In Car–Parrinello molecular dynamics, the electronic orbitals are not re-optimised each time the ions move. They receive a fictitious mass $\mu$ and travel alongside the ions under their own equations of motion. An ion must then drag its orbitals with it, which makes it heavier and slows its vibration. A common remedy is to enter a smaller ionic mass from the start. The figure shows why this removes nearly all of the error, and why a little survives.

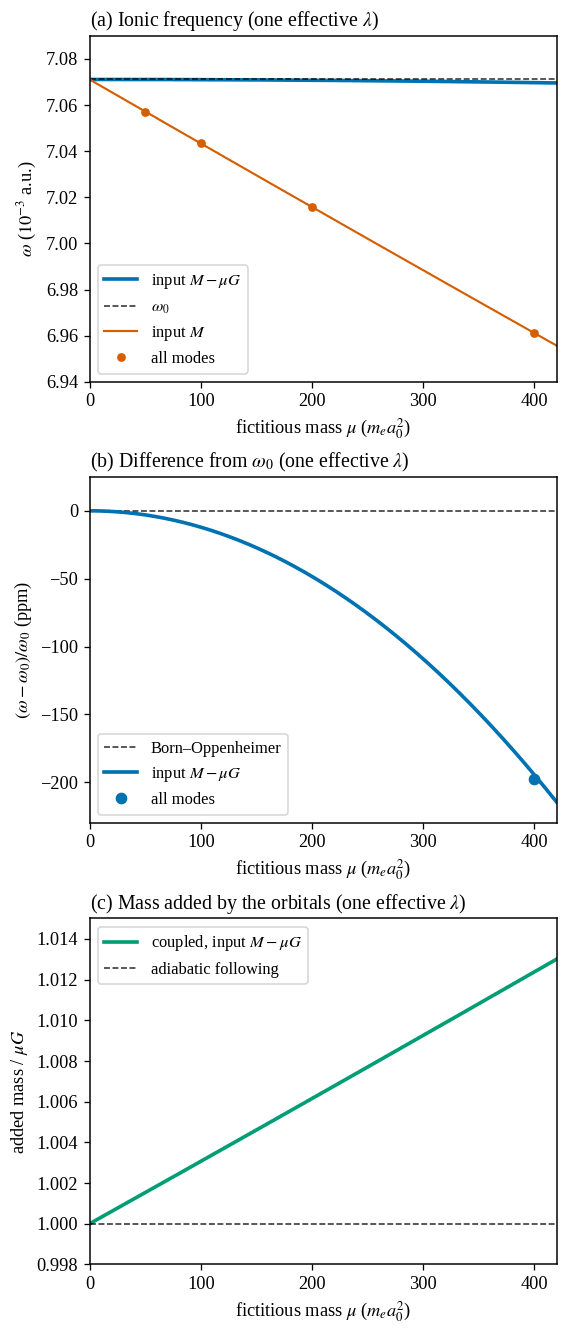

The system is a one-dimensional model: two doubly occupied orbitals in two potential wells, one of which belongs to an ion of mass $M = 10\,000$ electron masses ($m_e$). The ion makes small harmonic vibrations. Its correct frequency, with the orbitals always in their ground state, is $\omega_0$, the dashed line in (a) and the zero line in (b).

**Step 1: turn a slope into a mass**

Start with the orange line in (a), where the full mass $M$ was entered. At $\mu = 200$ it lies about 0.055 below its starting value of 7.071, a relative drop of 0.78%. Frequency varies as one over the square root of mass, so the relative gain in mass is twice that:

$$2 \times 0.0078 \times 10\,000\,m_e \approx 156\,m_e .$$

Dividing by $\mu = 200$ gives about 0.78 per square bohr. This is the quantity called $G$ in the legend. It measures how strongly the ground-state orbitals change when the ion is displaced, and it can be computed from static orbitals, without running any dynamics.

The line is nearly straight because the added mass, $\mu G$, is proportional to $\mu$ and small compared with $M$. That also makes the remedy simple: enter $M-\mu G$, and let the orbitals supply the missing part. The blue curve in (a) is the result.

**Step 2: look at how the remainder leaves zero**

Panel (b) magnifies the distance between the blue curve and the dashed line. With a corrected quantity, look first at the origin. This curve leaves zero horizontally, so no part of the error proportional to $\mu$ is left. Then compare the depths at $\mu = 200$ and $\mu = 400$. Their ratio tells you which power of $\mu$ has survived.

**Step 3: find what the correction missed**

Panel (c) holds the cause. It divides the mass that the orbitals really add by the mass $\mu G$ that was subtracted. If the orbitals followed the ion exactly, the ratio would stay on the dashed line. The green line rises above it, so the orbitals add more than their share.

The reason is that they overshoot. Hang a weight from a spring and move your hand up and down slowly: the weight moves in step with your hand, but slightly farther. Any oscillator driven below its resonance does this, and the orbitals are such oscillators. Their amplitude exceeds that of perfect following by the factor

$$\frac{1}{1-r}, \qquad r = \frac{\omega^2}{\omega_{\rm el}^2} = \frac{\mu\,\omega^2}{2\lambda},$$

where $\omega$ is the frequency of the ion, $\omega_{\rm el}$ that of the orbitals, and $\lambda$ the energy stiffness that pulls the orbitals back to their ground state. The inertial pull on the ion grows by the same factor. Heavier orbitals oscillate more slowly, come closer to resonance with the ion, and overshoot more.

The curves use one effective $\lambda$ in place of the many electronic excitations. The dots come from calculations with all coupled modes.

**Step 4: rebuild one panel from another**

At $\mu = 200$ the green line stands at about 1.006. The excess is therefore 0.006 of the $156\,m_e$ found in step 1, or $0.94\,m_e$. Roughly one electron mass, on an ion of ten thousand, has escaped the correction. The frequency changes by half the relative mass:

$$-\frac{0.94}{2 \times 10\,000} = -47 \times 10^{-6} = -47\ \text{ppm}.$$

Check this against the blue curve in (b), then repeat the sum at $\mu = 400$ with your own reading from (c). Two factors have now doubled: the mass being dragged and the fraction by which it overshoots. Their product is what bends the curve in (b).

So the linear error vanishes because perfect following adds a fixed mass, which can be subtracted in advance. The remainder exists because the overshoot depends on how fast the ion vibrates. You could subtract slightly more and bring this one vibration back to $\omega_0$, but the same number would not suit a vibration of another frequency.

**Using it on your own data**

A plot like (b) is also a sensitive test of $G$. Suppose your value were 1% too small. At $\mu = 200$, another $1.56\,m_e$ would go uncorrected, shifting the frequency by a further $-78$ ppm, more than the whole overshoot effect there. It would also grow in proportion to $\mu$, so the data would leave zero with a slope. A value 1% too large would first lift them above the zero line. Since $G$ changes with the ion's position, such a slope can also appear when $G$ was computed at a different geometry from the one about which the ion vibrates.